# Why the point-nucleus level disappears in lead

For a muon around a pointlike lead nucleus, the Dirac equation puts the lowest level at a binding of $B=20.99$ MeV. I have now given the nucleus its real extent, a smooth charge distribution with electrostatic attraction only, and started waves at its centre with three trial bindings. $G$ is $r$ times the large radial component, so a bound state needs $G$ to die away at large $r$.

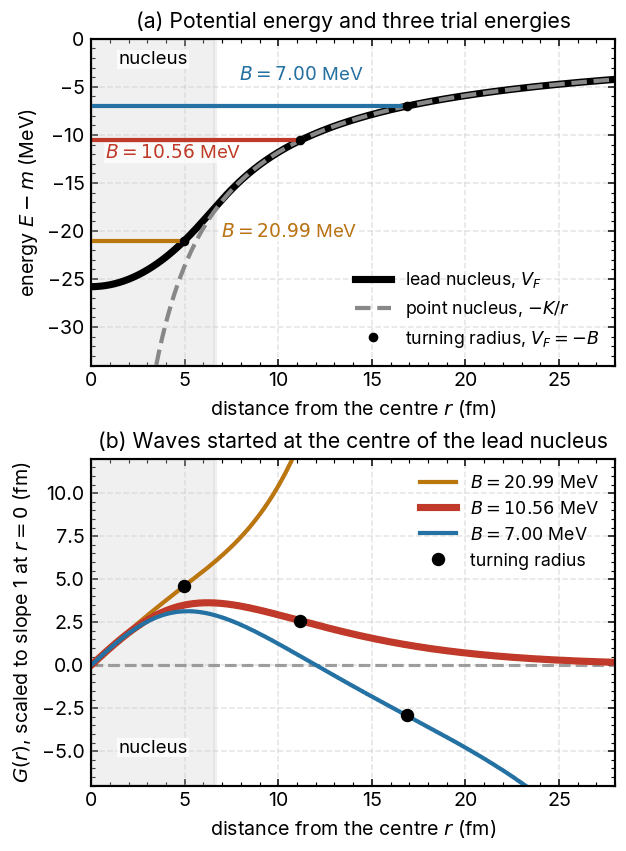

The orange wave never turns over. Its slope sags a little before the black dot, then steepens for good. Why can't it come back down?

Before the dot the kinetic energy is positive and $G$ bends towards the axis; beyond it, $G$ bends away. So the turn has to happen before the dot. How much room does it need?

In (a), the orange line lies about 5 MeV above the floor of the well. Taking that largest kinetic energy everywhere, with muon rest energy $m=105.6$ MeV and the nonrelativistic formula:

$$k=\frac{\sqrt{2\times105.6\times5}}{197.3}\approx0.165\ \mathrm{fm}^{-1}$$

A wave rising from zero peaks after a quarter wavelength, $\pi/(2k)\approx9.5$ fm. Compare that with where the orange line ends. Even this generous estimate leaves no room for a peak.

Same sum for the others, as a test. Red has about 15 MeV at the centre, blue about 19 MeV, so their peaks should come no earlier than 5.5 and 4.9 fm. In (b) both maxima sit slightly beyond these marks, as they should in a well that gets shallower outwards.

But turning over isn't enough. Blue comes down too steeply, crosses the axis, and then bends away on the negative side. Between orange, which escapes upwards, and blue, which escapes downwards, there must be a binding at which the descent just flattens onto the axis. That is red: the lowest level exists because the well gives its wave enough room to turn, and just enough bending to land.